NUCLEAR SHAPE AND DEFORMATION THROUGH AN EQUIVALENT SPHERE

The j = 1/2 levels of a one-electron ion depend on how the nuclear charge is distributed. We derive the radius R of the uniformly charged sphere that gives the same levels as a nucleus of given shape, and then the energy shift that belongs to R. At each "Predict", write down your answer before reading on.

1. Premises and conventions

We set ħ = c = 1. The electron mass is m, and we write a = Zα, with a < 1, and γ = √(1 − a²). The nuclear charge density is Zeρ, with ∫ρ d³r = 1, and ⟨X⟩ = ∫Xρ d³r. The electron's potential energy V vanishes at infinity and obeys Poisson's equation, ∇²V = 4πaρ.

P1. The nucleus is a static charge distribution of bounded extent, symmetric under inversion. The electron obeys the Dirac equation in V. Recoil, radiative corrections and nuclear excitation are not part of the model.

P2. The reference is a uniform sphere of radius R. With x = r/R its potential energy is

V_R = −(a/R)u(x),
u = (3 − x²)/2 for x ≤ 1,  u = 1/x for x ≥ 1.  (1)

The reference states contain V_R to all orders. The difference δV = V − V_R is treated in first order.

P3. The nuclear dimensions are of order R, and mR ≪ a. We keep the leading order in mR.

An average over the reference sphere is written ⟨X⟩_R. For a power of r, integration gives ⟨r^p⟩_R = 3R^p/(p + 3).

A bound state of energy E has the upper component g(r)Ω(κ,μ) and the lower component i f(r)Ω(−κ,μ). The Ω are normalised spherical spinors with Ω(−κ,μ) = −(σ·n)Ω(κ,μ), where σ denotes the Pauli matrices, n the radial unit vector and μ the projection of j. In a spherical potential the radial Dirac equations are

g′ + (1 + κ)g/r = (E − V + m)f,
f′ + (1 − κ)f/r = −(E − V − m)g.  (2)

The s states have κ = −1, and the p states with j = 1/2 have κ = +1.

2. The angular average

Predict. Does a p electron with j = 1/2 distinguish the long axis of a deformed nucleus from a short one in first order?

It does not. For j = 1/2, one of the two spinors is χ(μ)/√(4π), with χ(μ) a constant unit spinor, and the other is −(σ·n)χ(μ)/√(4π). Since (σ·n)² = 1, two states of the same level satisfy

ψ†(μ′)ψ(μ) = δ(μ′,μ) D(r),  D = (g² + f²)/(4π),  (3)

where δ(μ′,μ) is the Kronecker symbol. The electron density D has no angular dependence, and the matrix of δV within the level is a multiple of the unit matrix. By P1 the perturbation has even parity, so it does not connect s with p states either. Both substates therefore move by

δE = ∫ δV̄(r) D(r) d³r,  (4)

where the bar denotes the average over directions.

The Laplacian commutes with rotations, and hence with this average. Thus V̄ is the potential of the averaged density ρ̄. In first order, a j = 1/2 level depends on the nucleus through ρ̄ alone.

3. From the potential to the charge

Predict. We know ∇²δV̄ directly from the charge. How can the Laplacian be brought into (4)?

Write the electron density itself as a Laplacian. Define the spherical function K(r), regular at the origin, by

∇²K = D(r)/D(0),  K(0) = 0.

The distribution ρ̄ and the sphere are both spherical and carry the same charge. By Gauss's law δV̄ vanishes outside them, so Green's theorem applies with no surface term:

δE = D(0) ∫ δV̄ ∇²K d³r = D(0) ∫ K ∇²δV̄ d³r.

Poisson's equation then gives

δE = 4πa D(0) [⟨K⟩ − ⟨K⟩_R].  (5)

We call the sphere equivalent when δE = 0, that is, when ⟨K⟩ = ⟨K⟩_R.

Predict. Which radius results if D is constant across the nucleus?

Then K = r²/6, and the condition reads ⟨r²⟩ = 3R²/5. We name this first estimate R₁:

R₁² = (5/3)⟨r²⟩.

Any further dependence on shape must come from the variation of D across the nucleus.

4. The electron density across the nucleus

In the nuclear region |V_R| is of order a/R, while |E ± m| is less than 2m. By P3 we drop E ± m from (2). For κ = −1 this leaves

dg/dx = a u f,
df/dx + 2f/x = −a u g.  (6)

Predict. Will different j = 1/2 levels need different equivalent radii?

Equations (6) contain no energy, so their regular solution has the same shape for every s level. Replacing the pair (g, f) by (f, −g) turns them into the equations for κ = +1 and leaves g² + f² unchanged. Hence D(r)/D(0), the function K and the equivalent radius are common to all j = 1/2 levels.

Now solve (6) by iteration in a, scaling the solution to g(0) = 1. Putting g = 1 in the second equation gives

f = −a h(x),  h(x) = (1/x²) ∫₀ˣ u(t) t² dt.

With (1), h = x/2 − x³/10 inside the sphere and h = 1/2 − 1/(10x²) outside. Putting this f in the first equation gives

g = 1 − a² ∫₀ˣ u(t) h(t) dt.

Squaring and adding, we have through order a²

D(r)/D(0) = 1 − a² w(x),  w = 2∫₀ˣ u h dt − h².  (7)

Inside, 2∫₀ˣ u h dt = 3x²/4 − x⁴/5 + x⁶/60 and h² = x²/4 − x⁴/10 + x⁶/100. Outside, the integral is continued from x = 1 with u = 1/x. The results are

w = x²/2 − x⁴/10 + x⁶/150 for x ≤ 1,
w = 13/60 + ln x + 1/(5x²) − 1/(100x⁴) for x ≥ 1.  (8)

Predict. What does a term x^p in w contribute to K?

The radial Laplacian in x turns x^(p+2) into (p + 2)(p + 3)x^p. Each power therefore rises by two and is divided by (p + 2)(p + 3). Outside we integrate twice and make the value and the slope continuous at x = 1. This gives

K = R²[x²/6 − a² k(x)],  (9)

k = x⁴/40 − x⁶/420 + x⁸/(150·8·9) for x ≤ 1,

k = (x²/6 + 1/5) ln x − 37x²/360 + 11/240 + 16/(189x) − 1/(200x²) for x ≥ 1.

5. The equivalent radius

Insert (9) in the condition ⟨K⟩ = ⟨K⟩_R:

⟨r²⟩/6 − R²/10 = a²R² [⟨k⟩ − ⟨k⟩_R].

The right side already carries a², so through this order we may replace R by R₁ there. Multiplying by 10 and rearranging,

R² = (5/3)⟨r²⟩ [1 − 10a² Δk],
Δk = ⟨k(r/R₁)⟩ − 3∫₀¹ k(x) x² dx.  (10)

This is the equivalent radius through order a².

Predict. Suppose the electron density is replaced by its parabola at the origin, w = x²/2, over the whole nucleus. Which nuclear moment appears besides ⟨r²⟩?

The fourth moment appears, because k becomes x⁴/40. Then

10Δk = (1/4)[⟨r⁴⟩/R₁⁴ − 3/7].

Substituting R₁⁴ = (25/9)⟨r²⟩² and taking out a factor 3 gives the two-moment formula

R² = (5/3)⟨r²⟩ [1 − (3/4)(Zα)² ((3/25)⟨r⁴⟩/⟨r²⟩² − 1/7)].  (11)

For a uniform sphere ⟨r⁴⟩/⟨r²⟩² = 25/21, so the inner bracket vanishes and the sphere is its own equivalent.

Formula (11) rests on one premise more than (10), the parabolic density. The terms of (8) that it discards are also of order a². We evaluate their effect for a deformed nucleus next.

6. A deformed nucleus

Let the charge fill uniformly the region inside the surface

r_s(θ) = C R₀ [1 + βY₂₀(θ)],
Y₂₀ = √(5/(16π)) (3cos²θ − 1),  (12)

with β small enough that r_s is positive. The constant C keeps the volume equal to 4πR₀³/3. Write av for the average over directions. Then av(Y₂₀) = 0 and av(Y₂₀²) = 1/(4π), and we abbreviate η = β²/(4π).

Predict. Since Y₂₀ averages to zero, is C = 1?

No: the volume depends on the cube of the radius. Its conservation requires

C³ av[(1 + βY₂₀)³] = 1.

The average is 1 + 3η through order β², so C = 1 − η to that order.

The density inside the surface is 3/(4πR₀³). Any function of r therefore has the mean

⟨X⟩ = (3/R₀³) av[∫ X(r) r² dr], with r running from 0 to r_s.  (13)

For X = r^p this is 3 av(r_s^(p+3))/[(p + 3)R₀³]. Through order β², the factor C^(p+3) is 1 − (p + 3)η, and the binomial theorem gives

av[(1 + βY₂₀)^(p+3)] = 1 + (p + 3)(p + 2)η/2.

Their product is 1 + p(p + 3)η/2. Hence, through order β²,

⟨r^p⟩ = [3R₀^p/(p + 3)] [1 + p(p + 3)η/2],
⟨r²⟩ = (3/5)R₀² [1 + 5β²/(4π)],
⟨r⁴⟩ = (3/7)R₀⁴ [1 + 7β²/(2π)].  (14)

At fixed volume, a small deformation of either sign increases the mean square radius, and R₁² = R₀²(1 + 5η).

Predict. Does the a² term of (10) put R above or below R₁?

Divide (14) by R₁^p = R₀^p(1 + 5pη/2) and subtract the value for the sphere:

⟨(r/R₁)^p⟩ − 3/(p + 3) = 3p(p − 2)η/[2(p + 3)].

For p = 4, 6 and 8 this is 12η/7, 4η and 72η/11.

We may use the inner polynomial for k throughout. Indeed k, k′ and k″ are continuous at x = 1, so the two branches differ by terms of order (x − 1)³ or higher. The charge beyond x = 1 lies in a layer whose thickness is of order β, so the replacement changes Δk at order β⁴ or higher. The three powers in k then give

10Δk = (3/7 − 2/21 + 1/165)η = (56/165)η.

This is positive, so R lies below R₁. Through orders a² and β²,

R² = R₀² [1 + (5 − (56/165)(Zα)²) β²/(4π)].  (15)

The two-moment formula keeps the first term, 3/7, of the three. For small β the whole correction is 392/495 of that term, which amounts to replacing 3/4 in (11) by 98/165.

Equation (15) is the contribution of the averaged density. The non-spherical part of δV is of order β, so its second order, which P2 omits, is also quadratic in β.

7. The energy that belongs to R

We now find the 1s shift of the sphere relative to a point nucleus, to all orders in a and to leading order in mR. Put G = rg and F = rf, normalised to ∫(G² + F²) dr = 1. For κ = −1, equations (2) become

G′ − G/r = (E − V + m)F,
F′ + F/r = −(E − V − m)G.

For a point nucleus, V = −a/r, substitution confirms the normalised ground state

E_pt = γm,  G_pt = N r^γ exp(−mar),  F_pt = −[(1 − γ)/a] G_pt,

N² = (1 + γ)(2ma)^(2γ+1)/[2Γ(2γ + 1)],

where Γ is the gamma function.

Predict. For r > R the two problems have the same potential. Which combination of their solutions has a derivative free of V?

It is W = G_pt F − F_pt G. On differentiating, the terms in V, m and 1/r cancel, leaving

W′ = −ΔE (G_pt G + F_pt F),  ΔE = E − E_pt.

Integrate from R to infinity, where W vanishes, and write q = F/G at r = R:

ΔE ∫(G_pt G + F_pt F) dr = G_pt(R) G(R) [q + (1 − γ)/a].  (16)

The ratio q comes from the interior. Insert g = Σ gᵢ x^(2i) and f = Σ fᵢ x^(2i+1) in (6) and compare powers:

(2i + 3)fᵢ = −(a/2)(3gᵢ − gᵢ₋₁),
(2i + 2)gᵢ₊₁ = (a/2)(3fᵢ − fᵢ₋₁),  (17)

starting from g₀ = 1 and g₋₁ = f₋₁ = 0. Then q = Σfᵢ/Σgᵢ, which depends on a but not on R.

Just outside the sphere, (6) with u = 1/x has the general solution

G = A x^γ + B x^(−γ),
aF = (γ − 1)A x^γ − (γ + 1)B x^(−γ).

Continuity of F/G at x = 1 requires aq(A + B) = 2γA − (γ + 1)(A + B). Therefore

G(R) = A + B = 2γA/(1 + γ + aq).

As mR → 0, the state tends to the point-nucleus state at distances r ≫ R. At leading order the integral in (16) is thus 1, and the terms in r^γ agree, so that A = G_pt(R) = N R^γ. Inserting these in (16),

ΔE = m [2γ(1 + γ)/Γ(2γ + 1)] [(1 − γ + aq)/(1 + γ + aq)] (2amR)^(2γ).  (18)

For small a, q tends to −a h(1) = −2a/5, and (18) reduces to (2/5)a⁴m³R².

The shift is proportional to R^(2γ), and the shape of the nucleus enters it through R. Under P1 to P3, equation (18) holds to all orders in Zα, with R supplied through order (Zα)² by (10).

8. Illustration: ¹⁶⁸Er⁶⁷⁺

The ion has one electron and Z = 68, so a = 0.4962 and γ = 0.8682. We describe its nucleus by the model (12), with the assumed parameters R₀ = 6.6 fm and β = 0.3. The results below are those of this model.

The small parameter of P3 is mR₀/a = 0.034. The series (17), summed through i = 7, gives q = −0.2039. By (18), the undeformed sphere raises the 1s level by 15.2 eV.

We evaluate the averages (13) by integration over θ, without expanding in β:

C = 0.9928,
√⟨r²⟩ = 5.208 fm,
(3/25)⟨r⁴⟩/⟨r²⟩² − 1/7 = 0.00441,
Δk = 2.61 × 10⁻⁴.

The ratio ⟨r²⟩/(3R₀²/5) is 1.0379, against 1.0358 from the second-order formula (14).

Predict. Put R₀, R₁ and the radii from (10) and (11) in ascending order.

For each choice of sphere, the table gives the radius and the amount by which its 1s shift exceeds that of the undeformed sphere.

Sphere | Radius (fm) | Extra 1s shift (meV)
Equal volume, R₀ | 6.6000 | 0
Two-moment formula (11) | 6.7213 | 489
Whole function k, formula (10) | 6.7219 | 491
Equal ⟨r²⟩, R₁ | 6.7240 | 500

The rows are in ascending order. The increase of ⟨r²⟩ raises the level by 500 meV. The variation of the electron density across the nucleus takes back 8.8 meV of this by (10), or 11 meV in the parabolic approximation (11).

The amount taken back grows roughly as β², and the two-moment formula (11) overestimates it at every deformation shown, while the expansion (15) lies a little below the result of (10). The curves give the decrease of the 1s shift when R₁ is replaced by the equivalent radius R, as a function of β at fixed Z = 68 and R₀ = 6.6 fm. The one from (15) is (56/165)γ(Zα)²β²/(4π) times the shift of the undeformed sphere.

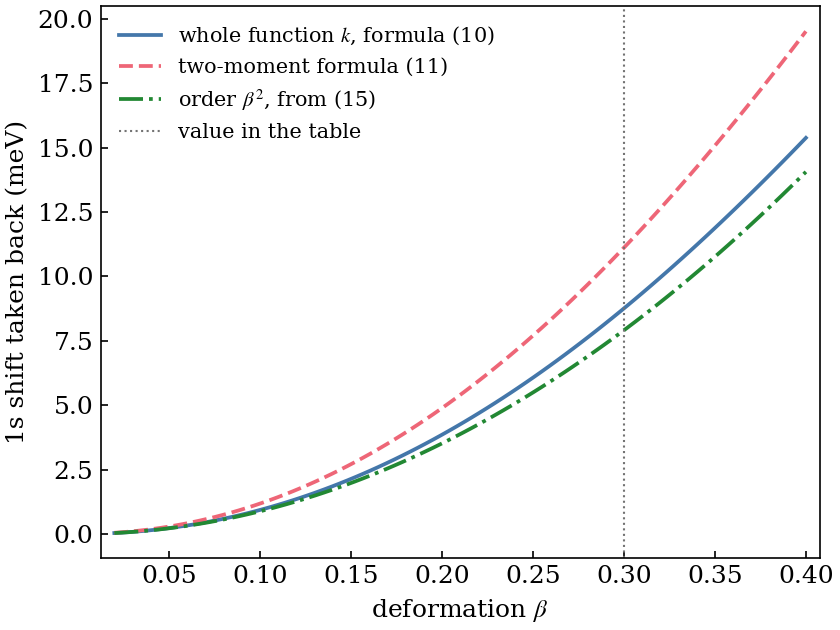

In first order in δV (P2), the deformed model nucleus enters through its averaged density ρ̄, which by (10) acts on the j = 1/2 levels as a uniform sphere of radius 6.722 fm. In this approximation the 1s finite-size shift is 15.7 eV, of which 0.49 eV is due to the deformation.